# How much of a metal film helps its electrons cool?

A current heats the electrons of a metal film. They share one temperature $T_e$ and can lose heat only to the lattice, at a rate $Gu$ per volume, where $u=T_e-T_p$ and $T_p$ is the lattice temperature. The lattice, with conductivity $k_p$, carries the heat to a contact at $z=0$; the far face is insulated.

The curves are steady solutions of this linear heat-flow model, with round values typical of thin molybdenum near 300 K: $k_p=20$ W/(m K) and, in (a) and (b), $G=2\times10^{17}$ W/(m³ K). The conductance $h_{ep}$ is the heat flux leaving through the contact divided by $u(0)$.

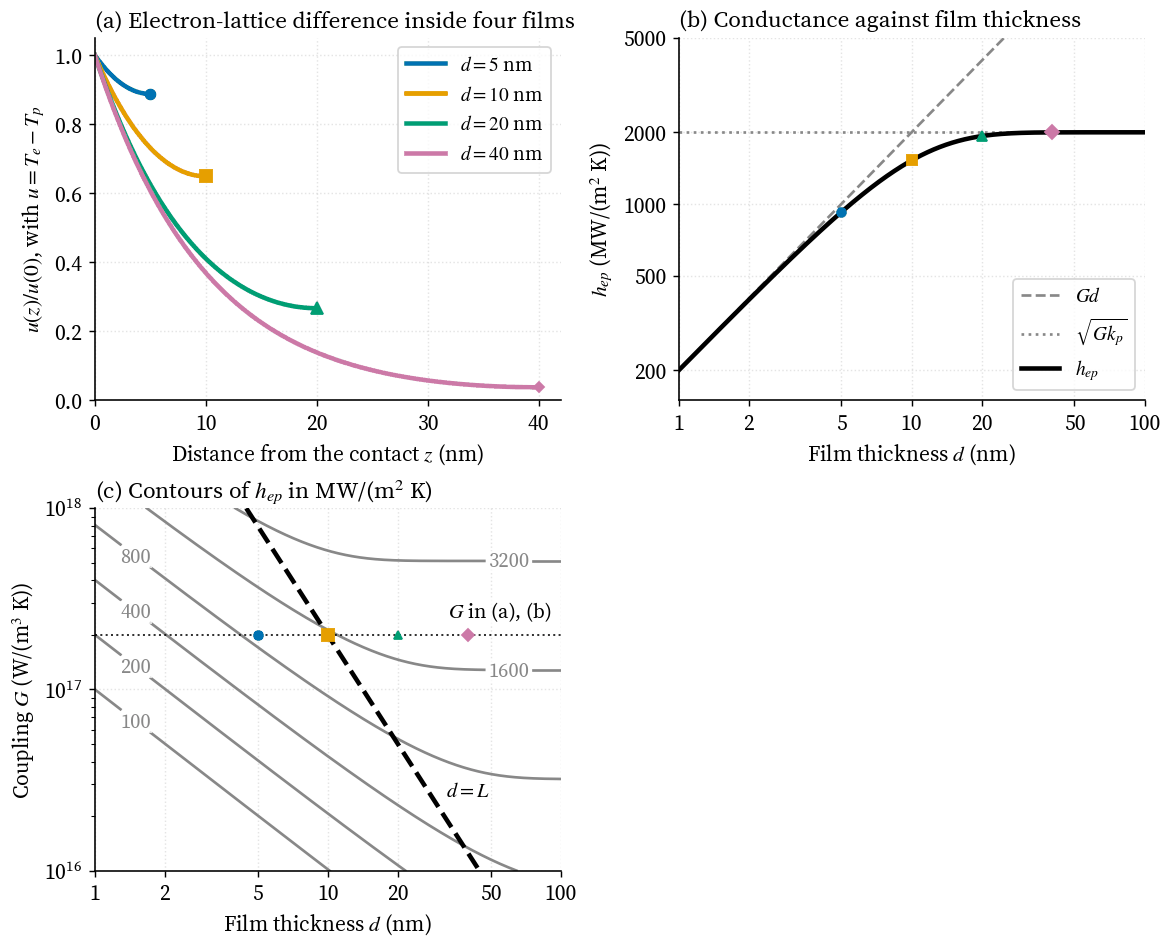

## From a profile to a conductance

**1. What conductance does the blue curve in (a) imply?**

All the heat leaving the film was first exchanged somewhere inside it, so $h_{ep}$ is $G$ times the area under the curve. Read the height of the blue end marker. The curve is nearly a parabola with its vertex there, so its mean lies above that height by one third of the total drop: about 0.93. With $Gd=1000$ MW/(m² K), this gives $h_{ep}\approx930$ MW/(m² K). The blue marker in (b) agrees, slightly below the dashed line on which every layer would exchange equally.

**2. In (b), what happens at the thickness where the dashed and dotted lines cross?**

Setting $Gd=\sqrt{Gk_p}$ gives $d=\sqrt{k_p/G}$. Call this length $L$ and read it from the axis. Over this distance, exchange ($GL$) and lattice conduction ($k_p/L$) are equally effective.

If the two limits acted as resistances in series, the conductance at the crossing would be half of 2000 MW/(m² K). The orange square is much higher. Heat released near the contact travels only a short way through the lattice, and for nearly uniform release the mean lattice resistance is $d/(3k_p)$, not $d/k_p$. At $d=L$ the total resistance is then $(1+\tfrac13)/2000$, which gives 1500 MW/(m² K), close to the square.

## What extra thickness and coupling buy

**3. How much does the outer half of the 40 nm film contribute?**

There are two answers, because there are two questions.

*How much heat is exchanged there?* Between 20 and 40 nm the pink curve in (a) averages roughly 0.07. Its area is about 1.4 nm, worth 280 MW/(m² K), or one seventh of the total.

*How much conductance would be lost by removing it?* Compare the triangle and the diamond in (b): only about 70 MW/(m² K).

The difference lies between the teal and pink curves in (a). Over the first 20 nm their gap averages about 0.05, an area of 1 nm, worth 200 MW/(m² K). Heat from the outer half must pass through the inner lattice. It warms that lattice relative to the contact, reduces $u$ there and so suppresses exchange closer to the contact. Remove the outer half, and the inner half takes over most of its work.

**4. In (c), follow the vertical line at 20 nm upwards. By what factor must $G$ grow for each doubling of $h_{ep}$?**

From the 400 to the 800 contour, $G$ rises by a factor of about 2.3. From 1600 to 3200, it takes about 3.5. The film has not changed, but it has crossed the dashed line $d=L$: stronger coupling shortens $L$, so a film that was thin in the thermal sense becomes thick.

The full law contains both regimes:

$$h_{ep}=\sqrt{Gk_p}\,\tanh(d/L).$$

Well to the left of the dashed line, $h_{ep}\approx Gd$, and doubling the conductance takes twice the coupling. Well to the right, $h_{ep}\approx\sqrt{Gk_p}$, and it takes four times as much. There the contours run flat, since added thickness no longer helps.

This matters when $G$ is to be inferred from a known $h_{ep}$. An $h_{ep}$ that is 10% too high makes $G$ 10% too high in the thin limit, but 21% too high in the thick limit, where $k_p$ must also be known. Thin films therefore seem the better choice, but they strain the model's assumption of diffusive lattice conduction: the phonon mean free path is roughly 6 nm, longer than the thickness of the blue film.